# Growth rate of porous silicon: dropping the inert-wall assumption

## Where the assumption enters

I take a planar silicon wafer anodised at a constant current density $j$, counted positive for dissolution and referred to the geometric wafer area. All of the current goes into dissolving silicon. The valence $n$ is the number of elementary charges passed through the external circuit per atom dissolved at the porous front. $F$ is the Faraday constant, and $M$ and $\rho$ are the molar mass and density of solid Si. The porosity $P$ is the void fraction by volume, and the layer thickness $L$ is measured from the original surface, with $L=0$ at $t=0$.

In a time $dt$ the charge $j\,dt$ per unit area dissolves $j\,dt/(nF)$ moles, which occupy a volume $jM\,dt/(nF\rho)$ per unit area. If this whole volume comes from the slab $dL$ that the front has just crossed, it equals $P\,dL$, and the front advances at

$$v_F(P)=\frac{jM}{nF\rho P}. \tag{1}$$

At $P=1$ the slab is removed completely, and (1) becomes the rate of uniform electropolishing, with $n$ the valence of that reaction.

The assumption I examine is that the pore walls, once formed, are inert. I have used it twice. It assigns all the charge to the front, and it lets the porosity created at the front stand for the porosity of the finished layer.

## Charge balance with dissolving walls

I now let the front create a porosity $P_0$ and let the walls behind it keep dissolving, so that the depth-averaged porosity $\bar P$ exceeds $P_0$. I hold $P_0$ and $n$ constant, even if the front's share of the current changes. An atom leaving a wall passes $n_w$ elementary charges through the circuit. I define $\beta=n_w/n$ and take it constant, with $0\le\beta\le1$. The case $\beta=0$ is currentless chemical dissolution, and $\beta=1$ is anodic dissolution with the valence of the front.

Per unit area, the front has removed a volume $P_0L$ and the walls have lost $(\bar P-P_0)L$. The charge passed is therefore

$$jt=\frac{F\rho}{M}\left[nP_0L+n_w(\bar P-P_0)L\right],$$

and the mean growth rate is

$$\frac{L}{t}=\frac{jM}{nF\rho\,\left[P_0+\beta(\bar P-P_0)\right]}. \tag{2}$$

No pore shape has entered. Since the bracket lies between $P_0$ and $\bar P$,

$$v_F(\bar P)\le \frac{L}{t}\le v_F(P_0).$$

The sign of the error in (1) thus depends on which porosity I insert. To find its size I need $\bar P$ as a function of time.

## A model for the walls

I take straight cylindrical pores with flat bottoms on a triangular lattice of pitch $a$. Each pore opens with radius $r_0$, so that

$$P_0=\frac{2\pi r_0^2}{\sqrt3\,a^2}.$$

The cylindrical walls recede at a constant normal speed $u$, the same at all depths. The outer face of the layer stays fixed. A slice opened at time $t'$ has, at time $t$, the radius $r_0+u(t-t')$ and the porosity $P_0[1+u(t-t')/r_0]^2$, provided that neighbouring pores have not met.

With $v_0=v_F(P_0)$ I introduce the scaled time, thickness and wall loss

$$x=\frac{ut}{r_0},\qquad y=\frac{uL}{r_0v_0},\qquad w=y\,\frac{\bar P-P_0}{P_0}.$$

A prime on $y$ or $w$ means $d/dx$, so the instantaneous front speed is $v=v_0y'$. Adding up the wall loss of all slices, each labelled by its scaled opening time $s$, gives

$$w(x)=\int_0^x y'(s)\left[2(x-s)+(x-s)^2\right]ds, \tag{3}$$

and the charge balance (2) becomes

$$y+\beta w=x. \tag{4}$$

Differentiating (3) once and then again, I find

$$w'=2\int_0^x y'(s)\,(1+x-s)\,ds,\qquad w''=2y'+2y.$$

Equation (4) then turns into $y''+2\beta y'+2\beta y=0$, with $y(0)=0$ and $y'(0)=1$. Its solution is

$$y=e^{-\beta x}\,\frac{\sin\omega x}{\omega},\qquad \omega=\sqrt{2\beta-\beta^2}. \tag{5}$$

For $\beta>0$ the wall loss follows as $w=(x-y)/\beta$. For $\beta=0$ I have $y=x$, and (3) gives $w=x^2+x^3/3$.

## The first correction

Inserting $y'=1$ in (3) gives $w=x^2$ at leading order. By (4) the front speed is then

$$v=v_0\left[1-2\beta x+O(x^2)\right],$$

where $2\beta x$ is, to this order, the fraction of the current diverted to the walls. Inserting this speed in (3) gives the next term,

$$w=x^2+\frac{1-2\beta}{3}x^3+O(x^4),$$

and the mean porosity is $\bar P=P_0(1+w/y)=P_0[1+x+O(x^2)]$.

I define $\delta_0$ and $\bar\delta$ as the relative corrections to (1) when it is evaluated with $P_0$ and with $\bar P$:

$$\frac Lt=v_F(P_0)\,(1+\delta_0)=v_F(\bar P)\,(1+\bar\delta).$$

These definitions mean $1+\delta_0=y/x$ and $1+\bar\delta=(y+w)/x$. Using (4), I obtain

$$\delta_0=-\beta\,\frac wx\simeq-\beta x,\qquad \bar\delta=(1-\beta)\,\frac wx\simeq(1-\beta)\,x. \tag{6}$$

Chemical dissolution leaves the front speed unchanged but adds voids that cost no charge, so (1) with $\bar P$ underestimates the growth rate. Anodic wall dissolution takes charge from the front, so (1) with $P_0$ overestimates it. The difference $\bar\delta-\delta_0=w/x$ is positive, so no value of $\beta$ removes both corrections.

In terms of the nominal thickness $L_0=v_0t$, the expansion parameter is

$$x=\frac{uL_0}{r_0v_0}=\frac{u\,L_0\,nF\rho P_0}{r_0\,jM}. \tag{7}$$

With the other parameters fixed, the first correction grows in proportion to the thickness and falls inversely with the pore radius and the current density.

## Range of the result

The oldest and widest slice is at the outer face. Its pores touch when their radius reaches $a/2$, at the porosity $P_c=\pi/(2\sqrt3)$. The model therefore requires

$$x\le x_c=\sqrt{P_c/P_0}-1.$$

I also need the front to keep advancing over this range. As long as $y'>0$, the integral for $w'$ is non-negative, so (4) gives $y'\le1$. The same integral then gives $w'\le2x+x^2$, and hence

$$y'\ge1-\beta(2x+x^2)\ge2-P_c/P_0.$$

For $P_c/2<P_0<P_c$ this lower bound is positive, and the front cannot stall before the pores touch. Integrating the bound on $w'$ gives $w\le x^2+x^3/3$. By (6), neither $|\delta_0|$ nor $\bar\delta$ exceeds $x_c+x_c^2/3$, a ceiling that falls as $P_0$ rises.

## Size for a sacrificial release layer

I model a high-porosity release layer on p⁺ Si as a single layer etched at $j$ = 100 mA/cm² to a nominal thickness $L_0$ = 1000 nm. The molar mass follows from the atomic mass, 28.085 amu. The remaining parameters are assumed, so the results below belong to the model:

- front porosity $P_0$ = 0.7, which lies between $P_c/2$ and $P_c$ = 0.907;
- valence $n$ = 3;
- solid density $\rho$ = 2.3 g/cm³;
- initial pore radius $r_0$ = 10 nm;
- wall recession speed $u$ = 0.01 nm/s.

Equation (1) gives $v_0$ = 60.3 nm/s and an etch time of 16.6 s. In that time the oldest walls recede by 0.166 nm, so $x$ = 0.0166. For three assumed values of $\beta$, the unexpanded solution gives:

| $\beta$ | $L$ (nm) | $\bar P$ | $\delta_0$ (%) | $\bar\delta$ (%) | final $v/v_0-1$ (%) |
|---|---|---|---|---|---|
| 0 | 1000.0 | 0.712 | 0 | 1.67 | 0 |
| 1/2 | 991.7 | 0.712 | −0.830 | 0.830 | −1.66 |
| 1 | 983.5 | 0.712 | −1.65 | 0 | −3.29 |

In each row the first-order forms in (6) reproduce the nonzero values of $\delta_0$ and $\bar\delta$ to better than one part in a hundred. Depending on $\beta$ and on the porosity inserted, the correction to the mean growth rate of this layer reaches about 1.7 % in magnitude.

The same recession has a larger relative effect on the solid skeleton. The pitch is $a$ = 22.8 nm, and the narrowest wall between two pores starts at $a-2r_0=2r_0x_c$ = 2.76 nm. At the outer face it loses $2ut=2r_0x$, a fraction $x/x_c$ = 12 % of its width. The pores there touch at $x_c$ = 0.138, after 138 s or a nominal thickness 8.3 times that of the release layer. Up to that point, the correction to the mean growth rate given by (1) is at most 14.5 %.

The corrections grow almost in proportion to the thickness all the way to pore contact, as the unexpanded $\delta_0$ and $\bar\delta$ show when plotted against $L_0$ at $j$ = 100 mA/cm², with the other parameters of the release layer held fixed. For $\beta=1/2$ the two are equal and opposite. For $\beta=0$ only $\bar\delta$ is nonzero, and for $\beta=1$ only $\delta_0$, which reaches −13.2 % when the pores touch.

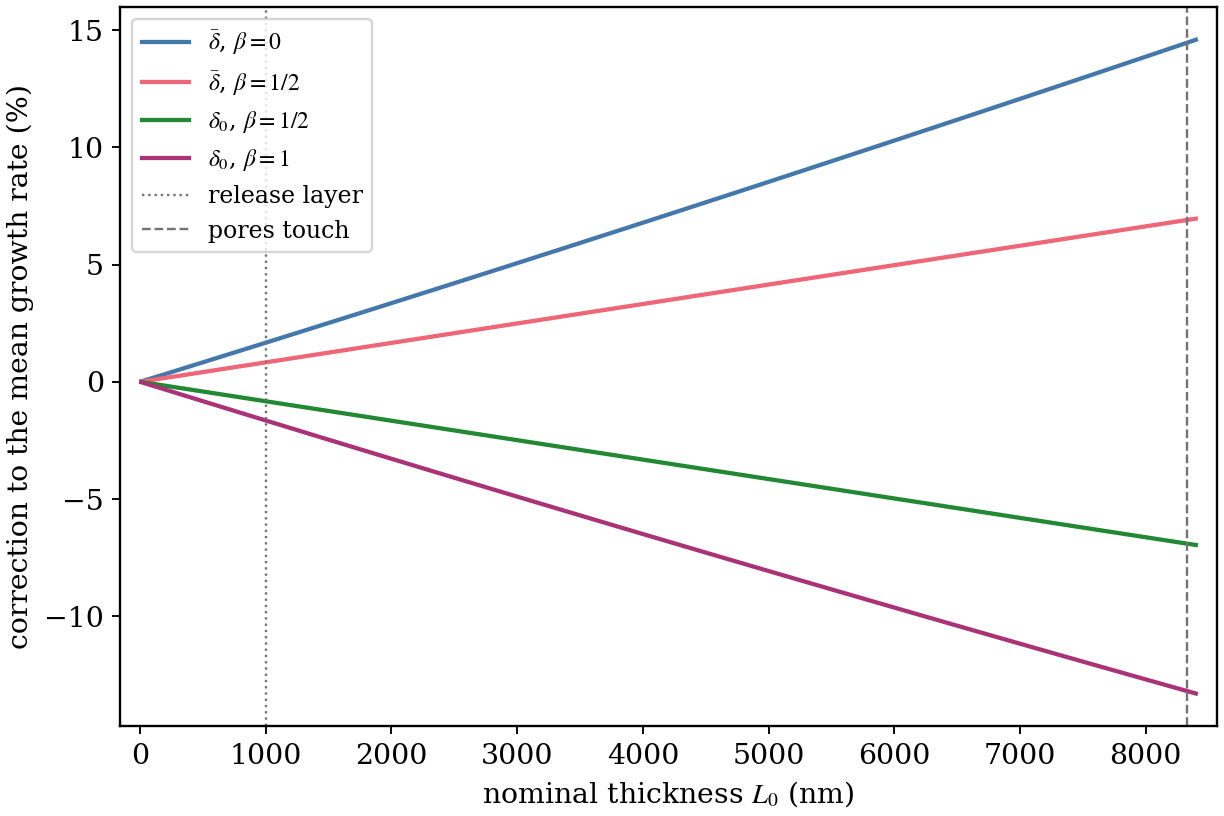

